Selectivity leak from the top of a narrow ion-energy window

Consider an SiO₂ film on silicon, etched in a fluorocarbon–argon plasma with a tailored bias that confines the ion energies to a window of width W. In the model set out below, the oxide has a lower threshold energy than the silicon, which serves as the stop layer. A window lying between the two thresholds removes oxide and no silicon. When the top of the window passes the silicon threshold E₂ by an overshoot x, the silicon begins to etch. We call its mean yield per ion the leak, and we show that

⟨Y₂⟩ ≈ A₂x²/(4W√E₂)   for 0 ≤ x ≤ W and x ≪ E₂,

where A₂ is the coefficient of the silicon yield law. We also bound the error of this formula and turn it into a limit on the overshoot for a required selectivity.

1. Premises and conventions

Index 1 denotes the oxide and index 2 the silicon. A yield is the mean number of formula units, SiO₂ or Si, removed per incident ion. Angle brackets denote an average over the ions of the window.

P1, yield law. An ion of energy E has on material i the yield

Yᵢ(E) = Aᵢ(√E − √Eᵢ) for E > Eᵢ,
Yᵢ(E) = 0 for E ≤ Eᵢ.   (1)

Here Eᵢ is the threshold energy, and Aᵢ is a positive coefficient with the dimension of energy^(−1/2).

P2, steady surfaces. The fluorocarbon coverage of each surface is steady, and its effect is contained in Aᵢ and Eᵢ. These parameters keep their values when the window is moved or its width is changed. Ions act independently, so their yields add. The model has no etching without ions and no net deposition.

P3, ions. The ions are treated as one singly charged species. They arrive at normal incidence on flat, open surfaces, and both materials receive the same flux and the same energies.

P4, bias. Each bias period contains an interval of length τ in which the sheath voltage V, the potential drop from the plasma to the surface, falls linearly from V_top to V_bot. The ion flux is constant during this interval. An ion arriving at time t has the energy eV(t), with e the elementary charge; thus the model has no sheath collisions, no transit delay and no initial ion energy. Ions arriving outside the interval have energies below E₁ and remove nothing.

P5, narrow window. The thresholds satisfy 0 < E₁ < E₂, and the width W = e(V_top − V_bot) satisfies 0 < W ≤ E₂ − E₁. The window therefore fits between the thresholds.

The edges of the window are E_top = eV_top and E_bot = E_top − W. The overshoot and the relative overshoot are

x = E_top − E₂,   u = x/E₂.   (2)

Unless stated otherwise, a change of x means a shift of the whole window at fixed W.

2. From the voltage ramp to the energy distribution

Measure t from the start of the ramp. By P4 the arrival energy is

E(t) = E_top − Wt/τ,   0 ≤ t ≤ τ.

Since the flux is constant, the fraction of the window's ions that arrives in a time dt is dt/τ. During that time the energy changes by |dE| = W dt/τ, so the same fraction equals |dE|/W. The normalised energy distribution is therefore uniform:

f(E) = 1/W for E_bot ≤ E ≤ E_top, and f(E) = 0 elsewhere.   (3)

Because yields add (P2), the mean yield is the average of Eq. (1) with this weight:

⟨Yᵢ⟩ = (1/W) ∫ Yᵢ(E) dE, taken from E_bot to E_top.   (4)

3. The leak in closed form

There are three cases for the silicon. If x ≤ 0, no ion is above E₂ and the leak is zero. If 0 < x ≤ W, the threshold lies in the window. If x > W, the whole window is above the threshold. We treat the middle case here and the last case in Section 6.

For 0 < x ≤ W the part of the window from E_bot to E₂ contributes nothing, so Eq. (4) becomes

⟨Y₂⟩ = (A₂/W) ∫ (√E − √E₂) dE, taken from E₂ to E₂ + x.   (5)

The divisor remains W, because the ions below the threshold still count as incident ions.

Write a = √(E₂ + x) and b = √E₂. An antiderivative of √E is (2/3)E^(3/2), and the length of the integration interval is x = a² − b². The integral in Eq. (5) is then

(2/3)(a³ − b³) − b(a² − b²).

Both terms contain the factor a − b. Taking it out leaves

(a − b)[(2/3)(a² + ab + b²) − ab − b²] = (a − b)(2a² − ab − b²)/3.

The remaining quadratic factorises as 2a² − ab − b² = (a − b)(2a + b). Hence

⟨Y₂⟩ = A₂(a − b)²(2a + b)/(3W).   (6)

To display the dependence on x, use a − b = x/(a + b), which follows from a² − b² = x. Introduce also the ratio r = a/b = √(1 + u). Then

⟨Y₂⟩ = A₂x²(2a + b)/[3W(a + b)²] = A₂x²(2r + 1)/[3W√E₂ (r + 1)²].

We split this into a quadratic term Q and a dimensionless factor g:

⟨Y₂⟩ = Q·g,
Q = A₂x²/(4W√E₂),
g = 4(2r + 1)/[3(r + 1)²].   (7)

No expansion has been made, so Eq. (7) holds throughout 0 < x ≤ W. The factor g depends on x/E₂ and does not contain W.

4. The quadratic law and its error

As u tends to zero, r tends to 1 and g tends to 4·3/(3·4) = 1. This gives the result stated at the top:

⟨Y₂⟩ ≈ A₂x²/(4W√E₂)   for 0 ≤ x ≤ W and x ≪ E₂.   (8)

To bound the error, measure the energy above threshold by η = (E − E₂)/E₂. For η ≥ 0 the yield law reads

Y₂ = A₂√E₂ δ,   with δ = √(1 + η) − 1 ≥ 0.

Squaring 1 + δ = √(1 + η) gives 2δ + δ² = η, or

δ = η/2 − δ²/2.

Since δ² is not negative, δ ≤ η/2. It follows that δ² ≤ η²/4, and putting this back into the right-hand side gives a lower bound. Together,

η/2 − η²/8 ≤ δ ≤ η/2.   (9)

In the variable η we have dE = E₂ dη, and Eq. (5) becomes

⟨Y₂⟩ = (A₂E₂^(3/2)/W) ∫ δ dη, taken from 0 to u.

Integration preserves the inequalities (9), so this integral lies between u²/4 − u³/24 and u²/4. The upper value, multiplied by the prefactor, is A₂E₂^(3/2)u²/(4W) = Q. The lower value is smaller by the factor 1 − u/6. Therefore

Q[1 − x/(6E₂)] ≤ ⟨Y₂⟩ ≤ Q.   (10)

The quadratic law is thus an upper bound on the leak, and it exceeds the leak by at most the fraction x/(6E₂) of its own value.

The two conditions in Eq. (8) do different jobs. The condition x ≤ W puts the lower limit of the integral at E₂. The condition x ≪ E₂ makes g close to 1. If the window is so narrow that W ≪ E₂, the first condition implies the second, and the fractional error is at most W/(6E₂) over the whole range.

The two powers of x can be traced separately. The fraction of ions above the threshold is x/W. Their energies are uniform between E₂ and E₂ + x, so their mean excess energy is x/2. The slope of the yield law just above threshold is A₂/(2√E₂). The product of these three factors is

(x/W) · (x/2) · A₂/(2√E₂) = Q.

One power of x counts the ions that can etch silicon, and the other measures how far above threshold they are.

5. The local exponent

The growth of the leak at a given overshoot is described by the logarithmic slope ν = d ln⟨Y₂⟩/d ln x. In Eq. (5) the overshoot appears in the upper limit and nowhere else. The fundamental theorem of calculus then gives

d⟨Y₂⟩/dx = Y₂(E_top)/W = A₂(a − b)/W.

Multiply by x = (a − b)(a + b) and divide by Eq. (6). The factors (a − b)² cancel, leaving

ν = 3(a + b)/(2a + b) = 2 − (r − 1)/(2r + 1).   (11)

For r > 1 the fraction (r − 1)/(2r + 1) lies between 0 and 1/2. Hence 3/2 < ν < 2 for 0 < x ≤ W, and ν tends to 2 as x tends to zero. Integrating ν over ln x shows that doubling the overshoot, within this range, multiplies the leak by less than 4, and that the factor approaches 4 for x ≪ E₂.

6. What the exponent 2 depends on

The exponent rests on two features: the threshold lies in the window, and the distribution ends in a step of finite height. To see the part played by each, define the linearised yield

Y_lin(E) = A₂(E − E₂)/(2√E₂) for E > E₂, and zero otherwise.

Every ion above threshold has η ≤ u, so Eq. (9) gives

(1 − u/4) Y_lin ≤ Y₂ ≤ Y_lin.   (12)

These inequalities survive averaging over any distribution that ends at E_top. The mean of Y_lin therefore exceeds the leak by at most the fraction u/4 of its own value.

First let x > W with the uniform distribution. All ions are now above threshold, and their mean excess energy is x − W/2. For x ≪ E₂,

⟨Y₂⟩ ≈ A₂(x − W/2)/(2√E₂).   (13)

The growth is linear, because the fraction of ions above threshold has reached 1 and stays there. At x = W, Eqs. (8) and (13) have the same value, A₂W/(4√E₂), and the same slope, A₂/(2√E₂).

Next keep 0 < x ≤ W, but replace Eq. (3), for this paragraph, by a distribution with a power-law edge. With y = E_top − E, take

f = (p + 1) y^p / W^(p+1),   0 < y ≤ W,   p > −1,

which integrates to 1. An ion at y has the excess energy x − y. The mean of Y_lin therefore contains the integral of (x − y)y^p from 0 to x, which is

x^(p+2)/(p + 1) − x^(p+2)/(p + 2) = x^(p+2)/[(p + 1)(p + 2)].

For x ≪ E₂ this gives

⟨Y₂⟩ ≈ A₂x^(p+2)/[2(p + 2)W^(p+1)√E₂].   (14)

The step edge, p = 0, returns Eq. (8). An edge that falls linearly to zero, p = 1, gives a cubic leak. From here on we use the uniform distribution again.

7. Changing the width

The effect of W depends on what is held fixed. At fixed E_top, Eq. (7) shows that the leak is proportional to 1/W as long as W ≥ x. Widening the window then moves ions to energies below the silicon threshold.

Now hold the mean energy E_mid = E_top − W/2 fixed, at a distance D = E₂ − E_mid > 0 below the threshold. The overshoot is x = W/2 − D. There is no leak for W ≤ 2D. For W > 2D we have 0 < x < W/2, and Eq. (8) becomes

⟨Y₂⟩ ≈ A₂(W − 2D)²/(16W√E₂).   (15)

The direction of the change follows without an expansion. Differentiate Eq. (5) with respect to W, using dx/dW = 1/2:

d⟨Y₂⟩/dW = [Y₂(E_top)/2 − ⟨Y₂⟩]/W.

A fraction x/W < 1/2 of the ions is above threshold, and none of them has a yield greater than Y₂(E_top). Hence ⟨Y₂⟩ < Y₂(E_top)/2 and the derivative is positive. At fixed mean energy below E₂, widening the window beyond 2D increases the leak. The yield evaluated at the mean energy, Y₂(E_mid), is zero throughout, so it cannot stand in for the mean yield.

8. Selectivity and the allowed overshoot

For x ≥ 0, premise P5 gives E_bot = E₂ + x − W ≥ E₁. The whole window is then on the etching branch of the oxide yield law, and Eq. (4) gives

⟨Y₁⟩ = A₁[2(E_top^(3/2) − E_bot^(3/2))/(3W) − √E₁].   (16)

Let Γ be the flux of the window's ions, averaged over a bias period, and let nᵢ be the number of formula units per volume of material i. In unit time, Γ⟨Yᵢ⟩ formula units leave unit area, so the surface recedes at the rate

Rᵢ = Γ⟨Yᵢ⟩/nᵢ.   (17)

We define the selectivity as the ratio of these rates, S = R₁/R₂. The flux cancels by P3, and Eq. (7) gives, for 0 < x ≤ W,

S = n₂⟨Y₁⟩/(n₁⟨Y₂⟩) = 4n₂W√E₂ ⟨Y₁⟩/(n₁A₂x²g).   (18)

Suppose that the silicon lies exposed for the time h/R₁ needed to etch a further oxide thickness h. The mean depth of silicon lost in this overetch is R₂h/R₁ = h/S.

Both mean yields rise with x, so we must check which one prevails. The oxide mean is the average of A₁[√(E₂ + x − y) − √E₁] over 0 ≤ y ≤ W. For each y this is an increasing, concave function of x, and so the average is increasing and concave too. Call its value at x = 0, which is positive, Y₁₀. A concave function has a slope at x no greater than that of the chord from 0 to x, so

x d⟨Y₁⟩/dx ≤ ⟨Y₁⟩ − Y₁₀ < ⟨Y₁⟩.

The logarithmic slope of the oxide yield is therefore below 1, while that of the leak is above 3/2 by Eq. (11). Thus S falls strictly with x over 0 < x ≤ W, and it takes any required value S* at most once there.

Equation (18) also gives a simple lower bound. Replacing ⟨Y₁⟩ by Y₁₀ lowers the right-hand side, and so does replacing g by 1, since g ≤ 1 by Eq. (10). Hence

S ≥ (L/x)²,   with L = 2[n₂W√E₂ Y₁₀/(n₁A₂)]^(1/2).   (19)

The quantity L is an energy. As x tends to zero, ⟨Y₁⟩ tends to Y₁₀ and g tends to 1, so the ratio of the two sides of the inequality tends to 1. The selectivity then varies as the inverse square of the overshoot.

It follows that the requirement S ≥ S* is met by every overshoot that satisfies both x ≤ W and

x ≤ x_safe = L/√S*.   (20)

Raising the required selectivity by a factor of 4 halves x_safe.

9. Numerical illustration

We take a model of SiO₂ over silicon in a fluorocarbon–argon plasma. The following values are assumed parameters, and the results belong to this model and not to the real materials.

Oxide: E₁ = 25 eV, A₁ = 0.05 eV^(−1/2), n₁ = 2.2 × 10²² cm⁻³.
Silicon: E₂ = 50 eV, A₂ = 0.03 eV^(−1/2), n₂ = 5 × 10²² cm⁻³.
Ion flux: Γ = 10¹⁶ cm⁻² s⁻¹.

The bias is set to a width W = 10 eV, which satisfies P5, and to an overshoot x = 2 eV. The window runs from 42 eV to 52 eV. Its mean energy, 47 eV, is below the silicon threshold, but 20 percent of its ions are above that threshold.

The quadratic law gives Q = 4.24 × 10⁻⁴, and the closed form (6) gives ⟨Y₂⟩ = 4.21 × 10⁻⁴. The difference is 0.657 percent of Q, within the bound of 0.667 percent set by Eq. (10). The oxide yield from Eq. (16) is ⟨Y₁⟩ = 0.0926. By Eq. (17) the oxide etches at 0.421 nm/s and the silicon at 8.43 × 10⁻⁴ nm/s, so the selectivity is S = 499.

Shifting the window at fixed width gives the following values, with ν from Eq. (11) and S from Eq. (18).

x in eV | Q | ⟨Y₂⟩ | ν | ⟨Y₁⟩ | S
1 | 1.06 × 10⁻⁴ | 1.06 × 10⁻⁴ | 1.997 | 0.0889 | 1910
2 | 4.24 × 10⁻⁴ | 4.21 × 10⁻⁴ | 1.993 | 0.0926 | 499
4 | 0.00170 | 0.00168 | 1.987 | 0.0998 | 135
8 | 0.00679 | 0.00662 | 1.976 | 0.114 | 39.1

The three successive doublings of x multiply the leak by 3.99, 3.97 and 3.95, each a little below 4, as Section 5 requires. From the first row to the last, the leak grows by a factor of 62.6 and the oxide yield by a factor of 1.28. An overetch equivalent to h = 20 nm of oxide removes a mean silicon depth of 0.040 nm at x = 2 eV and of 0.51 nm at x = 8 eV.

The leak ⟨Y₂⟩ from the full average (4) is plotted against the overshoot at fixed W = 10 eV and E₂ = 50 eV, together with the quadratic law (8) and the linear law (13), the latter set to zero where it would be negative. The quadratic law follows the leak closely while the threshold lies in the window, and at x = W, where the two laws touch, it exceeds the leak by only 3.1 percent of Q. Beyond that point all ions are above threshold, so the leak falls away from the parabola and grows almost linearly, staying a little below Eq. (13).

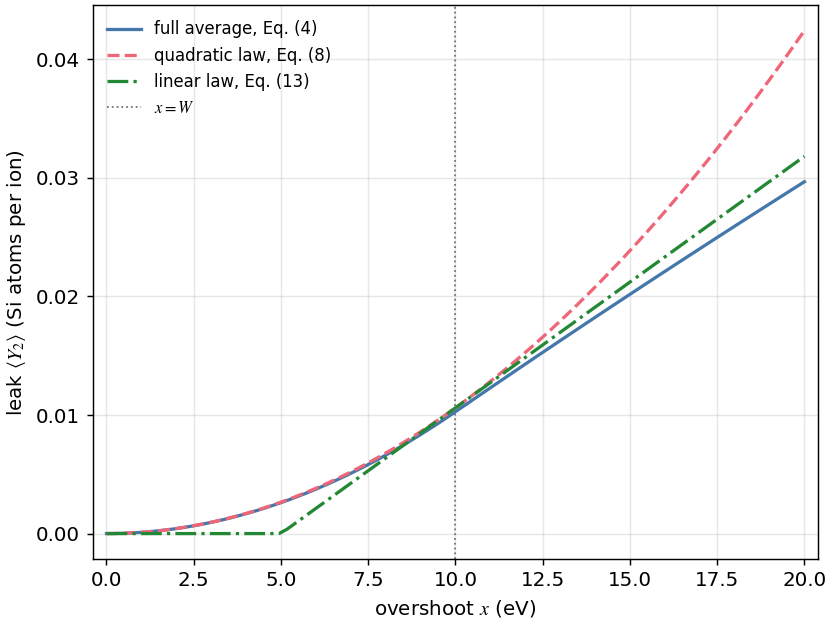

Now require S* = 100. Equation (16) at x = 0 gives Y₁₀ = 0.0852, Eq. (19) gives L = 42.7 eV, and Eq. (20) gives x_safe = 4.27 eV, which is less than W. Solving S = S* numerically with the full Eq. (18) gives the largest allowed overshoot, x = 4.72 eV. At this root the oxide yield is 1.202 times Y₁₀, while 1/g is 1.015. Most of the margin between x_safe and the root therefore comes from the rise of the oxide yield, and the smaller part from the quadratic approximation to the leak.

Finally, return to x = 2 eV and narrow the window at fixed mean energy. Here D = 3.0 eV, so by Section 7 the leak vanishes once the width is reduced to 2D = 6.0 eV. At that width Eq. (16) gives an oxide yield higher by 0.11 percent than at the original width. In this model, narrowing the window stops the silicon loss with no reduction of the oxide etch rate.